\section*{How a mask feeds a stripe window}

Silicon is grown selectively in long parallel windows opened in an oxide mask. Adatoms that land on the oxide can diffuse to a window and add to the crystal there. The aim is the factor by which this collection raises the mean growth rate in a window. At each point marked \textbf{Predict}, stop and write down your own answer before reading on.

\subsection*{1. Premises and conventions}

The windows have width $w$ and are separated by mask stripes of width $m$. The pattern repeats with period $w+m$ and the stripes are infinitely long, so every quantity depends on the coordinate across the stripes alone. The premises are as follows.

\begin{enumerate}
\item \emph{Equal supply.} The gas delivers $F$ silicon adatoms per unit area and unit time, with the same uniform and constant $F$ on mask and crystal. Atoms that leave the mask do not change $F$.
\item \emph{Complete incorporation.} Every adatom that lands in a window, or enters it from the mask, joins the crystal in that window.
\item \emph{Independent adatoms on the mask.} They diffuse with a constant coefficient $D$ and desorb at a constant rate $1/\tau$ each. They do not form nuclei, so the mask stays free of silicon.
\item \emph{Perfectly absorbing edges.} An adatom that reaches a mask edge enters the window and does not return. The adatom density on the mask is therefore zero at its edges.
\item \emph{Steady state.} The adatom density $n$ on the mask, counted per unit area, does not change with time, and $w$ and $m$ stay fixed.
\end{enumerate}

The diffusion length on the mask is defined by
\begin{equation}
L=\sqrt{D\tau}.
\end{equation}
This convention fixes the factors of 2 in what follows. On an unbounded mask, the mean-square displacement in one direction after a time $t$ is $2Dt$. The lifetimes have the probability density $e^{-t/\tau}/\tau$, so the mean-square displacement at desorption is
\begin{equation}
\int_0^\infty 2Dt\,\frac{e^{-t/\tau}}{\tau}\,dt=2D\tau=2L^2 .
\end{equation}
Thus $L$ is the root-mean-square displacement in one direction divided by $\sqrt2$.

Let $\Omega$ be the crystal volume added by one incorporated atom. On a crystal without a mask, complete incorporation gives the reference growth rate
\begin{equation}
G_0=\Omega F .
\end{equation}
The symbol $G$ denotes the growth rate in a window averaged over its width. The premises fix how many atoms join the crystal in a window, but not where in the window they join, so this average is the quantity they determine.

\subsection*{2. The balance on the mask}

Place $x=0$ at the centre of one mask stripe, whose edges are then at $x=\pm m/2$. The adatom flux in the direction of increasing $x$, per unit length of stripe, is
\begin{equation}
j(x)=-D\,\frac{dn}{dx}.
\end{equation}

\textbf{Predict.} Consider the thin strip between $x$ and $x+dx$. Which gains and losses must cancel in the steady state?

Diffusion brings in $j(x)$ and takes out $j(x+dx)$. The gas supplies $F\,dx$, and desorption removes $(n/\tau)\,dx$. The sum of gains minus losses is zero:
\begin{equation}
j(x)-j(x+dx)+F\,dx-\frac{n}{\tau}\,dx=0 .
\end{equation}
Divide by $dx$, let $dx\to0$ and insert the expression for $j$. This gives
\begin{equation}
D\,\frac{d^2n}{dx^2}+F-\frac{n}{\tau}=0 .
\end{equation}
Multiplication by $\tau$ and use of $L^2=D\tau$ turn the balance into
\begin{equation}
L^2\,\frac{d^2n}{dx^2}-n=-F\tau,\qquad n\!\left(\pm\frac m2\right)=0 .
\end{equation}
The boundary values involve no property of a neighbouring stripe. Each mask stripe can therefore be solved by itself, and all of them have the same profile.

\subsection*{3. The adatom profile}

\textbf{Predict.} What density would balance supply and desorption if diffusion carried nothing away? Which functions must be added to it to meet the edge conditions?

Without the diffusion term, $n=F\tau$. This constant is a particular solution of the full equation, because its second derivative vanishes. The homogeneous equation $L^2n''=n$ is solved by $\cosh(x/L)$ and $\sinh(x/L)$. Hence
\begin{equation}
n(x)=F\tau+A\cosh\frac xL+B\sinh\frac xL .
\end{equation}
Introduce the dimensionless half-width of the mask,
\begin{equation}
\mu=\frac{m}{2L}.
\end{equation}
The two edge conditions read
\begin{equation}
F\tau+A\cosh\mu+B\sinh\mu=0,\qquad
F\tau+A\cosh\mu-B\sinh\mu=0 .
\end{equation}
Their difference is $2B\sinh\mu=0$. Since $\mu>0$, it follows that $B=0$. Their sum then gives $A=-F\tau/\cosh\mu$, and the profile is
\begin{equation}
n(x)=F\tau\left[1-\frac{\cosh(x/L)}{\cosh\mu}\right].
\end{equation}
For $|x|<m/2$ the ratio of hyperbolic cosines lies between 0 and 1. The density is therefore positive inside the mask and smaller than $F\tau$.

No second steady profile exists. The difference $u$ of two solutions would obey $L^2u''=u$ and vanish at both edges. Multiply this equation by $u$ and integrate by parts across the mask. The boundary term vanishes, which leaves
\begin{equation}
-L^2\int_{-m/2}^{m/2}\left(\frac{du}{dx}\right)^2dx
=\int_{-m/2}^{m/2}u^2\,dx .
\end{equation}
The left side cannot be positive and the right side cannot be negative. Both are zero, so $u=0$ everywhere on the mask.

\subsection*{4. What crosses an edge}

\textbf{Predict.} The density is zero at an edge. Is the flux zero there as well?

The flux depends on the slope of $n$, not on its value. Differentiating the profile gives
\begin{equation}
j(x)=\frac{DF\tau}{L}\,\frac{\sinh(x/L)}{\cosh\mu}
=FL\,\frac{\sinh(x/L)}{\cosh\mu},
\end{equation}
where $D\tau=L^2$ was used. At the two edges,
\begin{equation}
j\!\left(\frac m2\right)=FL\tanh\mu,\qquad
j\!\left(-\frac m2\right)=-FL\tanh\mu .
\end{equation}
The first flux points to the right and the second to the left, so both point out of the mask. Each edge passes $FL\tanh\mu$ adatoms per unit time and unit stripe length to the window beside it.

This can be checked against the atoms that desorb. Their number per unit time and unit stripe length is
\begin{equation}
\frac1\tau\int_{-m/2}^{m/2}n\,dx
=F\left[m-\frac{2L\sinh\mu}{\cosh\mu}\right]
=F\left(m-2L\tanh\mu\right).
\end{equation}
Adding the outflow $2FL\tanh\mu$ through the two edges gives $Fm$, which is the whole supply to the mask stripe.

\subsection*{5. The growth rate in the window}

\textbf{Predict.} How many mask edges feed one window, and by what width must the collected atoms be divided?

A window has a mask stripe on its left and another on its right. It receives $FL\tanh\mu$ from each of them, and it receives $Fw$ directly from the gas. By complete incorporation, the number of atoms that join the crystal per unit time and unit stripe length is
\begin{equation}
N=Fw+2FL\tanh\mu .
\end{equation}
These atoms add the volume $\Omega N$ per unit time and unit stripe length. Spread over the width $w$, this volume corresponds to the mean growth rate
\begin{equation}
G=\frac{\Omega N}{w}=\Omega F\left[1+\frac{2L}{w}\tanh\mu\right].
\end{equation}
Division by $G_0=\Omega F$ gives the enhancement
\begin{equation}
\boxed{\;\frac{G}{G_0}=1+\frac{2L}{w}\tanh\!\left(\frac{m}{2L}\right)\;}
\end{equation}
The supply $F$ and the atomic volume $\Omega$ have cancelled. The quantities $D$ and $\tau$ enter through their product alone.

\subsection*{6. The same result from single adatoms}

The result can be reached again without the density profile. Let $p(x)$ be the probability that an adatom now at $x$ on the mask reaches an edge before it desorbs.

\textbf{Predict.} What is $p$ at the edges, and does the supply $F$ appear in the equation for $p$?

At an edge the adatom has arrived, so $p(\pm m/2)=1$. The fate of one independent adatom does not depend on how many others land, so $F$ does not appear. To find the equation, follow an adatom at an interior point for a short time $\delta t$. It survives with probability $1-\delta t/\tau$, up to terms of higher order. Its displacement $\xi$ has mean zero and mean square $2D\,\delta t$. Therefore
\begin{equation}
p(x)=\left(1-\frac{\delta t}{\tau}\right)\left\langle p(x+\xi)\right\rangle+o(\delta t),
\end{equation}
and expansion in $\xi$ gives
\begin{equation}
\left\langle p(x+\xi)\right\rangle=p(x)+D\,\delta t\,\frac{d^2p}{dx^2}+o(\delta t).
\end{equation}
Insert the second relation into the first, subtract $p(x)$, divide by $\delta t$ and let $\delta t\to0$. The result is
\begin{equation}
L^2\,\frac{d^2p}{dx^2}=p,\qquad
p(x)=\frac{\cosh(x/L)}{\cosh\mu},
\end{equation}
where the solution has been matched to the value 1 at both edges.

Adatoms land uniformly on the mask. The fraction of them that reaches a window is thus the average of $p$ over the mask width:
\begin{equation}
f=\frac1m\int_{-m/2}^{m/2}\frac{\cosh(x/L)}{\cosh\mu}\,dx
=\frac{2L}{m}\tanh\mu=\frac{\tanh\mu}{\mu}.
\end{equation}
Each period contains one mask stripe and one window. The mask stripe collects $Fm$ adatoms per unit time and unit length and passes on the fraction $f$. Half of these go to each side, and by periodicity each window receives two such halves. Hence
\begin{equation}
\frac{G}{G_0}=\frac{Fw+fFm}{Fw}=1+\frac mw\,f .
\end{equation}
Inserting $f=(2L/m)\tanh\mu$ restores the boxed formula.

\subsection*{7. Reading the formula}

\textbf{Predict.} What happens to the enhancement when the mask becomes very narrow, and when it becomes very wide, at fixed $w$ and $L$?

As $m\to0$, $\tanh\mu/\mu\to1$, so the captured fraction $f$ tends to 1. To first order in $m$,
\begin{equation}
\frac{G}{G_0}=1+\frac mw .
\end{equation}
In this limit the window receives the supply to the whole period. As $m\to\infty$, $\tanh\mu\to1$ and
\begin{equation}
\frac{G}{G_0}\to1+\frac{2L}{w}.
\end{equation}
Each edge then collects as many atoms as the gas delivers to a strip of width $L$.

Both expressions are also upper bounds for every positive $m$. The second is a bound because $\tanh\mu<1$. The first is a bound because $\tanh\mu<\mu$: the two sides agree at $\mu=0$, and for $\mu>0$ the slope $1/\cosh^2\mu$ of the left side is smaller than the slope 1 of the right side.

\textbf{Predict.} Now shrink $w$ and $m$ by the same factor, at fixed $L$. The open fraction of the surface stays the same. Does the enhancement stay the same too?

The ratio $m/w$ in $G/G_0=1+(m/w)f$ is unchanged, but $\mu$ becomes smaller. The response of $f$ follows from
\begin{equation}
\frac{d}{d\mu}\,\frac{\tanh\mu}{\mu}
=\frac{\mu-\sinh\mu\cosh\mu}{\mu^2\cosh^2\mu}
=-\frac{\sinh2\mu-2\mu}{2\mu^2\cosh^2\mu}.
\end{equation}
Since $\sinh2\mu>2\mu$ for $\mu>0$, this derivative is negative. A smaller $\mu$ gives a larger $f$, so the finer pattern has the larger enhancement. The open fraction by itself does not determine the growth rate.

The same inequality gives the effect of the diffusion length at fixed $w$ and $m$. Since $f$ decreases with $\mu$, and $\mu=m/(2L)$ decreases with $L$, a longer diffusion length raises $f$ and with it the enhancement.

\subsection*{8. Numerical illustration}

Take silicon windows of width $w=500$ nm, separated by oxide stripes of width $m=300$ nm. The diffusion length on the oxide is an assumed model parameter, $L=100$ nm. The growth time is chosen such that an unmasked crystal would gain a thickness of 50 nm.

\textbf{Predict.} Use the two bounds of Section 7 to limit the enhancement before evaluating the hyperbolic tangent.

The narrow-mask bound is $1+m/w=1.60$, and the wide-mask bound is $1+2L/w=1.40$. The enhancement must lie below both. With
\begin{equation}
\mu=\frac{m}{2L}=1.50,\qquad \tanh\mu=0.905,
\end{equation}
the boxed formula gives
\begin{equation}
\frac{G}{G_0}=1+\frac{2L}{w}\tanh\mu=1.36.
\end{equation}
The captured fraction is $f=\tanh\mu/\mu=0.603$. Of the adatoms that land on the oxide, 60.3 per cent reach a window and 39.7 per cent desorb.

The plot below shows the enhancement as a function of the mask width $m$, together with its two bounds, for fixed $w=500$ nm and $L=100$ nm. The full result starts along the narrow-mask bound, then bends away from it and levels off towards the wide-mask bound. At the marked width $m=300$ nm it is already much closer to the wide-mask bound, so a still wider mask would add little to the growth rate.

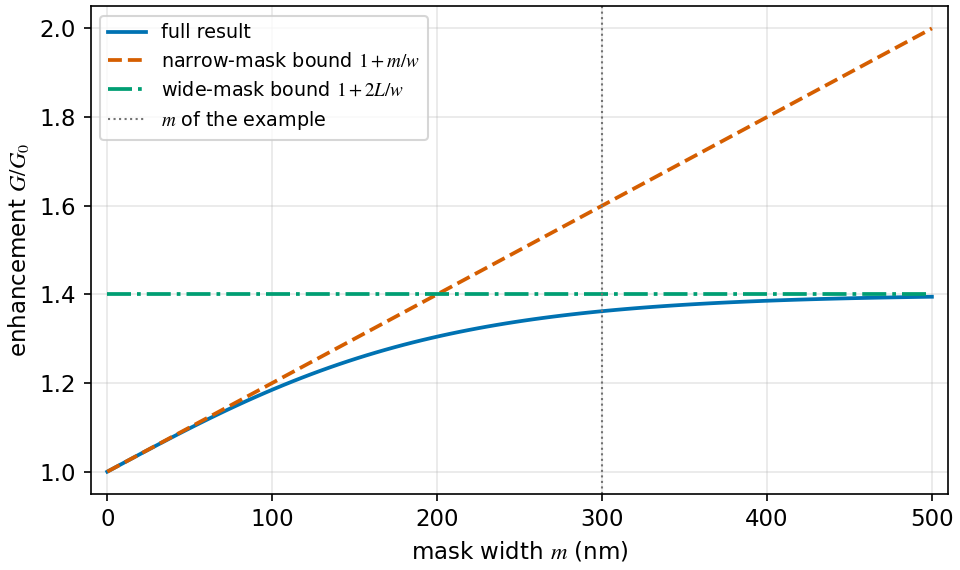

Under the steady-state premise, thickness is growth rate times time, so the mean thickness gained in the windows is
\begin{equation}
50\ \mathrm{nm}\times\frac{G}{G_0}=68.1\ \mathrm{nm}.
\end{equation}
This value belongs to the model with the assumed diffusion length. The mask collection accounts for 18.1 nm of it.